# Two-grid convergence factor and multigrid work estimate

**Problem.** For Poisson's equation, find the two-grid convergence factor in one dimension. Bound the contraction and the work of a V-cycle in $d$ dimensions, and show that full multigrid reaches discretisation accuracy with work proportional to the number of unknowns. Apply the result to the Hartree potential of a model of C$_{60}$ in a grounded box.

## 1. Premises and conventions

The equation is $-\nabla^2u=f$ in a cube of side $a$, with $u=0$ on the boundary. In Hartree atomic units, the Hartree potential of an electron density $\rho$ obeys this equation with $d=3$, $f=4\pi\rho$. With $u=0$ on the faces, the Hartree potential and energy in this text are those of the density in a grounded box.

Level $\ell=1,\dots,L$ has $n=2^\ell$ intervals per axis, spacing $h=a/n$ and $N_\ell=(n-1)^d$ unknowns, with $N=N_L$. A subscript $c$ marks the next coarser level. In one dimension the difference operator $A$, full weighting $R$ and linear interpolation $P$ are

$$(Av)_j=\frac{2v_j-v_{j-1}-v_{j+1}}{h^2},\qquad (Rv)_J=\frac{v_{2J-1}+2v_{2J}+v_{2J+1}}{4},$$

$$(Py)_{2J}=y_J,\qquad (Py)_{2J+1}=\frac{y_J+y_{J+1}}{2}.$$

In $d$ dimensions $A$ is the sum of these operators over the axes, while $R$ and $P$ are their tensor products. The coarse operator $A_c$ is the same stencil with spacing $2h$.

The inner product is $(v,w)=h^d\sum_jv_jw_j$, with norm $\|v\|$. Comparison of the weights gives $(Rv,y)_c=(v,Py)$. The energy product is $(v,w)_A=(v,Aw)$, with norm $\|v\|_A$.

From here on $u$ solves $Au=f$, and an approximation $v$ has error $e=u-v$ and residual $f-Av=Ae$. A Jacobi sweep with weight $\omega=1/2$ adds $\omega(h^2/2d)(f-Av)$ to $v$. A coarse-grid correction adds $PA_c^{-1}R(f-Av)$. They multiply the error by

$$S=I-\frac{h^2}{4d}A,\qquad K=I-PT,\qquad\text{where } T=A_c^{-1}RA. \tag{1}$$

## 2. The smoother in one dimension

Take $d=1$ and $n\ge4$. The modes $s_k(j)=\sin j\theta$, with $\theta=k\pi/n$ and $k=1,\dots,n-1$, are orthogonal, and $\|s_k\|^2=a/2$ on every level. Define

$$x=\sin^2\frac{\theta}{2}=\sin^2\frac{k\pi h}{2a},\qquad \cos\theta=1-2x.$$

The addition theorem gives

$$s_k(j-1)+s_k(j+1)=2(1-2x)\,s_k(j). \tag{2}$$

Hence $As_k=(4x/h^2)s_k$, so $A$ is positive definite, and $Ss_k=(1-x)s_k$.

For $k<n/2$ we have $x<1/2$. The partner mode $k'=n-k$ has $\theta$ replaced by $\pi-\theta$, and therefore $x$ replaced by $1-x$:

$$s_{k'}(j)=(-1)^{j+1}s_k(j),\qquad As_{k'}=\frac{4(1-x)}{h^2}s_{k'},\qquad Ss_{k'}=x\,s_{k'}.$$

One sweep thus at least halves each mode in the upper half of the spectrum. It multiplies the mode $k=1$ by $\cos^2(\pi/2n)$, which tends to 1 under refinement.

## 3. The coarse-grid correction

For $k<n/2$ let $\hat s_k(J)=\sin2J\theta$ be the coarse mode.

**Restriction.** By (2), the weighted average of $s_k$ is $(1-x)s_k$ and that of $s_{k'}$ is $x\,s_{k'}$. At the even points $s_k=\hat s_k$ and $s_{k'}=-\hat s_k$, so

$$Rs_k=(1-x)\hat s_k,\qquad Rs_{k'}=-x\,\hat s_k. \tag{3}$$

**Interpolation.** The vector $P\hat s_k$ equals $s_k$ at even points and, by (2), $(1-2x)s_k$ at odd points. Since $s_{k'}=-s_k$ at even points and $s_{k'}=s_k$ at odd points,

$$P\hat s_k=(1-x)s_k-x\,s_{k'}. \tag{4}$$

**Coarse operator.** Doubling $h$ and $\theta$ in the eigenvalue of $A$ gives

$$A_c\hat s_k=\frac{4\sin^2\theta}{(2h)^2}\,\hat s_k=\frac{4x(1-x)}{h^2}\,\hat s_k. \tag{5}$$

Equations (3) and (5) yield $Ts_k=\hat s_k$ and $Ts_{k'}=-\hat s_k$. With (4),

$$Ks_k=x\,(s_k+s_{k'}),\qquad Ks_{k'}=(1-x)(s_k+s_{k'}).$$

In the basis $(s_k,s_{k'})$ the operators are therefore $2\times2$ blocks:

$$K=\begin{pmatrix}x&1-x\\x&1-x\end{pmatrix},\qquad S=\begin{pmatrix}1-x&0\\0&x\end{pmatrix}.$$

The remaining mode $k=n/2$ has $x=1/2$ and vanishes at the even points. Thus $R$ annihilates it, $K$ leaves it unchanged and $S$ halves it.

## 4. The two-grid factor

With $\nu_1$ sweeps before the correction and $\nu_2$ after it, the error operator is $M=S^{\nu_2}KS^{\nu_1}$. Put $\nu=\nu_1+\nu_2$. Each block of $K$ has equal rows, so each block of $M$ has determinant zero. One eigenvalue is then zero and the other is the trace. Cyclic invariance of the trace gives

$$\boxed{\lambda_\nu(x)=\operatorname{tr}(KS^\nu)=x(1-x)^\nu+(1-x)x^\nu.} \tag{6}$$

The mode $k=n/2$ has eigenvalue $2^{-\nu}=\lambda_\nu(1/2)$, so (6) covers it too. The two-grid convergence factor $\kappa_\nu$ is defined as the spectral radius of $M$, which is the largest $\lambda_\nu$ over $1\le k\le n/2$.

Write $p=x(1-x)=\tfrac14-(x-\tfrac12)^2\le\tfrac14$. Then $\lambda_1=2p$ and $\lambda_2=p\,[(1-x)+x]=p$. Both are largest at $x=1/2$, which occurs on every level, so

$$\boxed{\kappa_1=\tfrac12,\qquad \kappa_2=\tfrac14,\qquad\text{independent of }h.}$$

The pattern $2^{-\nu}$ does not hold for all $\nu$: $\lambda_4=p(1-3p)$ has its maximum $1/12$ at $p=1/6$.

The plot below shows the eigenvalue (6) against $x$ for $\nu=1$ to 4 sweeps with weight $\omega=1/2$; refining the grid only samples the same curves more densely. All of them vanish as $x\to0$, where the smoother alone is slowest. For $\nu\le3$ the maximum is $2^{-\nu}$ at $x=1/2$, whereas for $\nu=4$ it has moved inward to $x$ = 0.211, where $p=1/6$.

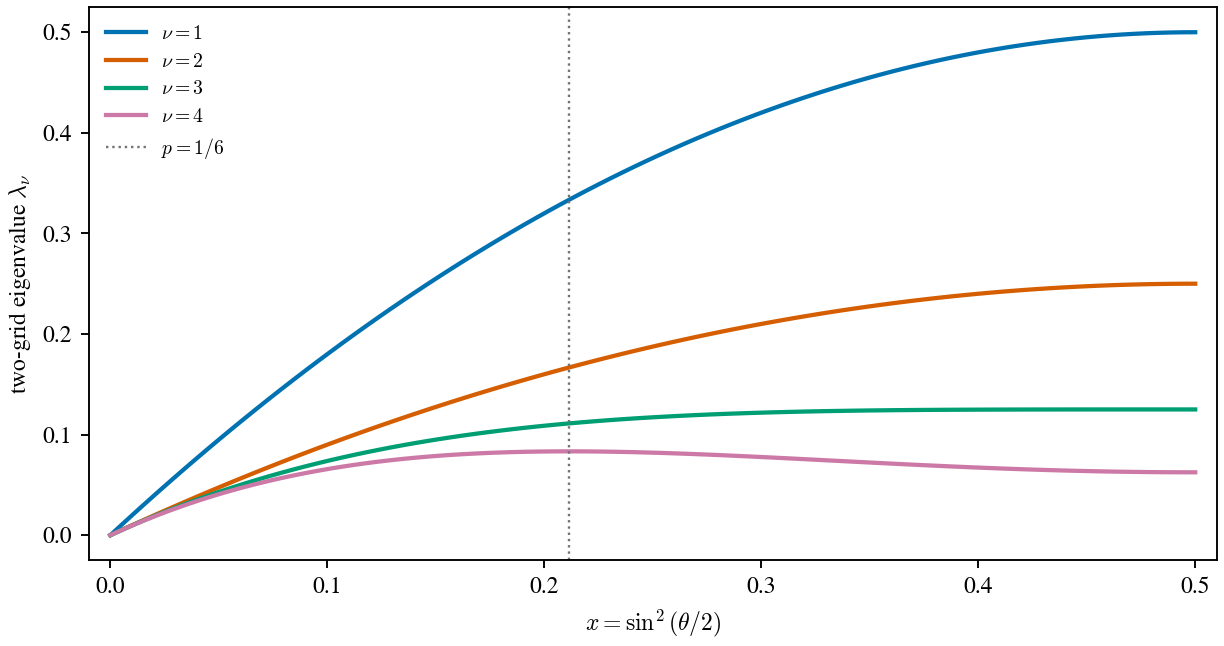

## 5. Contraction of the V-cycle in $d$ dimensions

A V-cycle makes $m\ge1$ sweeps before and $m$ sweeps after the correction. It replaces $A_c^{-1}$ by one V-cycle on the coarser level, started from zero. The single unknown of level 1 is solved for directly.

### Blocks

The modes are now normalised products of sines. Choose indices $k_i<n/2$, with corresponding $x_i<1/2$. Replacing any subset of them by $n-k_i$ generates a block of $2^d$ modes $s_\sigma$, where $\sigma=0$ denotes no replacement. By (3) and (4) they share one coarse mode $\hat s$:

$$Rs_\sigma=b_\sigma\hat s,\qquad P\hat s=\sum_\sigma b_\sigma s_\sigma.$$

Here $b_\sigma$ is a product with a factor $1-x_i$ for each index kept and $-x_i$ for each index replaced. In units of $4/h^2$, let $\Lambda_\sigma$ be the eigenvalues of $A$ and $\mu$ that of $A_c$. Summing over the axes gives

$$\Lambda_0=\sum_ix_i,\qquad \Lambda_{\sigma\ne0}\ge\tfrac12,\qquad \mu=\sum_ix_i(1-x_i)\le\Lambda_0. \tag{7}$$

Also $\sum_\sigma|b_\sigma|=1$ and $b_0=\prod_i(1-x_i)\ge1-\Lambda_0$, so

$$\sum_{\sigma\ne0}|b_\sigma|=1-b_0\le\Lambda_0. \tag{8}$$

Modes with some $k_i=n/2$ are annihilated by $R$ and have $\Lambda\ge1/2$.

### Stability

The identity $(1-x)^2x+x^2(1-x)=x(1-x)$, applied along each axis, gives

$$\sum_\sigma b_\sigma^2\Lambda_\sigma=\sum_ix_i(1-x_i)\prod_{j\ne i}\left[x_j^2+(1-x_j)^2\right]\le\mu.$$

Hence $\|Py\|_A\le\|y\|_{A_c}$. By (1), $(Tw,y)_{A_c}=(w,Py)_A$, so $T$ is the adjoint of $P$ in the energy products and also has norm at most 1. It follows that $K$ is self-adjoint in the energy product, with

$$(Kw,w)_A=\|w\|_A^2-\|Tw\|_{A_c}^2,\qquad 0\le K\le I. \tag{9}$$

### Approximation

Let $g=Aw$ have components $g_\sigma$. A block contributes $h^2\Phi/4$ to (9), where

$$\Phi=\sum_\sigma\frac{g_\sigma^2}{\Lambda_\sigma}-\frac{z^2}{\mu},\qquad z=\sum_\sigma b_\sigma g_\sigma.$$

For any real $\tau$, the inequality $(z-\mu\tau)^2\ge0$ gives $-z^2/\mu\le-2\tau z+\mu\tau^2$. Choose $\tau=g_0/\Lambda_0$ and put $G^2=\sum_{\sigma\ne0}g_\sigma^2$. By (8), $|z-b_0g_0|\le\Lambda_0G$. Using (7), then (8) and $2|g_0|G\le g_0^2+G^2$,

$$\Phi\le\frac{2(1-b_0)}{\Lambda_0}g_0^2+2G^2+2|g_0|G\le3(g_0^2+G^2).$$

A mode annihilated by $R$ contributes its squared component times $1/\Lambda\le2$, and so obeys the same bound. Summation over all modes gives

$$(Kw,w)_A\le\tfrac34h^2\|Aw\|^2. \tag{10}$$

### Induction over the levels

Let $V_\ell$ be the error operator of the cycle, with $V_1=0$. For a smoothed error $w$, the coarse cycle returns $(I-V_{\ell-1})Tw$ in place of $Tw$. Therefore

$$V_\ell=S^m(K+PV_{\ell-1}T)S^m.$$

Suppose that $V_{\ell-1}$ is self-adjoint in the energy product and $0\le V_{\ell-1}\le\delta I$, with $\delta<1$. Then $V_\ell$ is self-adjoint and non-negative. With $w=S^me$, equation (9) gives

$$(V_\ell e,e)_A\le(Kw,w)_A+\delta\|Tw\|_{A_c}^2=(1-\delta)(Kw,w)_A+\delta\|w\|_A^2.$$

Write the eigenvalues of $A$ as $4d\xi/h^2$ with $0<\xi<1$, so that those of $S$ are $1-\xi$. After (10) is inserted, each mode's share of $\|e\|_A^2$ is multiplied by

$$(1-\xi)^{2m}\left[\delta+3d(1-\delta)\xi\right].$$

Choose $\delta$ such that $3d(1-\delta)=2m\delta$. By Bernoulli's inequality the multiplier then satisfies

$$\delta(1-\xi)^{2m}(1+2m\xi)\le\delta(1-\xi^2)^{2m}\le\delta.$$

This closes the induction, and on every level

$$\boxed{\|V_\ell e\|_A\le\delta\,\|e\|_A,\qquad \delta=\frac{3d}{3d+2m}.} \tag{11}$$

## 6. Work of a V-cycle

Every stencil has a fixed size. The sweeps, residual and transfers on level $\ell$ therefore cost at most $CN_\ell$, with $C$ independent of $\ell$. Since $n/2-1<(n-1)/2$, we have $N_{\ell-1}<2^{-d}N_\ell$. A cycle visits each level once, and the geometric series gives

$$\boxed{W_V\le C\sum_{\ell=1}^LN_\ell<\frac{CN}{1-2^{-d}}.} \tag{12}$$

The factor multiplying the finest-level work $CN$ is $2$, $4/3$ and $8/7$ for $d=1$, 2 and 3.

## 7. Full multigrid

Restrict the source to all levels by $f_L=f$ and $f_{\ell-1}=Rf_\ell$. Since $\sum_\sigma b_\sigma^2\le1$, we have $\|f_\ell\|\le\|f\|$. Full multigrid solves level 1 directly. On each finer level it interpolates the previous result with $P$ and applies $r$ V-cycles.

**Discretisation accuracy.** The discrete solutions obey $u_{\ell-1}=Tu_\ell$, so $u_\ell-Pu_{\ell-1}=Ku_\ell$. From (9), $K^2\le K$, and with (10)

$$\|u_\ell-Pu_{\ell-1}\|_A^2\le(Ku_\ell,u_\ell)_A\le\varepsilon_\ell^2,\qquad \varepsilon_\ell=\frac{\sqrt3}{2}h_\ell\|f\|. \tag{13}$$

Thus $\varepsilon_\ell$ bounds the change of the solution when the spacing is halved. We define discretisation accuracy as an iteration error with $\|e_\ell\|_A\le\varepsilon_\ell$.

**Error recursion.** The starting error on level $\ell$ is $Ku_\ell+Pe_{\ell-1}$. With $q=\delta^r$, equations (11) and (13) and the stability of $P$ give

$$\|e_\ell\|_A\le q\left(\varepsilon_\ell+\|e_{\ell-1}\|_{A_c}\right).$$

Suppose $\|e_{\ell-1}\|_{A_c}\le\beta\varepsilon_{\ell-1}=2\beta\varepsilon_\ell$. Then $\|e_\ell\|_A\le q(1+2\beta)\varepsilon_\ell$, and the bound reproduces itself if $q(1+2\beta)=\beta$. Since $e_1=0$, induction gives, for $q<1/2$,

$$\|e_\ell\|_A\le\beta\varepsilon_\ell,\qquad \beta=\frac{q}{1-2q}. \tag{14}$$

Discretisation accuracy follows when $q\le1/3$, that is, when $r\ge\ln3/\ln(1/\delta)$. This number of cycles does not depend on $N$.

**Work.** Let the initial interpolation cost at most $C_PN_\ell$. Applying (12) on each level and summing a second geometric series gives

$$\boxed{W_{\rm FMG}<\left[\frac{rC}{(1-2^{-d})^2}+\frac{C_P}{1-2^{-d}}\right]N=O(N).} \tag{15}$$

**Hartree energy.** For $f=4\pi\rho$ define $E[v]=(\rho,v)-\|v\|_A^2/8\pi$. Then $E[u]=\tfrac12(\rho,u)$ is the Hartree energy on the grid, and completing the square gives $E[u]-E[v]=\|e\|_A^2/8\pi$. By (9) and (13), the Hartree energies of the two finest grids differ by at most

$$\Delta=\frac{\varepsilon_L^2}{8\pi}=\frac{3\pi}{2}h^2\|\rho\|^2. \tag{16}$$

By (14), the iteration error of the energy is at most $\beta^2\Delta$, which is of the same order $h^2$.

## 8. Illustration: a model of C$_{60}$ in a grounded box

The grid has 129 points per axis, boundaries included. Hence $n$ = 128, there are 7 levels, and $N$ = 2.05 × 10⁶.

**Model.** Assume a cube of side 32 bohr with zero potential on its faces, so that $h$ = 0.250 bohr. Assume 4 electrons for each of the 60 atoms, giving $Z=h^3\sum_j\rho_j$ = 240. Assume a non-negative density that nowhere exceeds $\rho_{\max}$ = 0.3 bohr$^{-3}$, so that $\|\rho\|^2\le\rho_{\max}Z$.

One work unit (WU) is one sweep on the finest grid. Assume $m$ = 2, and assume that the costs on each level, in units of one sweep on that level, are 1 for the residual, 1 for the pair of transfers and 1 for the initial interpolation. Then $CN$ = 6 WU and $C_PN$ = 1 WU.

**One V-cycle.** Equation (11) gives $\delta$ = 0.692. The level sum is $\sum_\ell N_\ell/N$ = 1.138, below the bound $8/7$, and a cycle costs 6.83 WU. Jacobi sweeps alone multiply the lowest mode by $\cos^2(\pi/2n)$, so they need 2440 WU to reduce it by the same factor $\delta$.

**Full multigrid.** The smallest $r$ with $q\le1/3$ is 3, for which $q$ = 0.3318 and $\beta$ = 0.986. The work bound (15) is 24.7 WU.

**Energy.** For the Hartree energy of this model in the grounded box, (16) bounds $\Delta$ by 21.2 hartree, and the iteration error after full multigrid is bounded by 20.6 hartree. Each further V-cycle multiplies the latter bound by $\delta^2$. For an assumed tolerance of 0.001 hartree on the iteration error, 14 further cycles suffice, and the bound on the total work becomes 120 WU.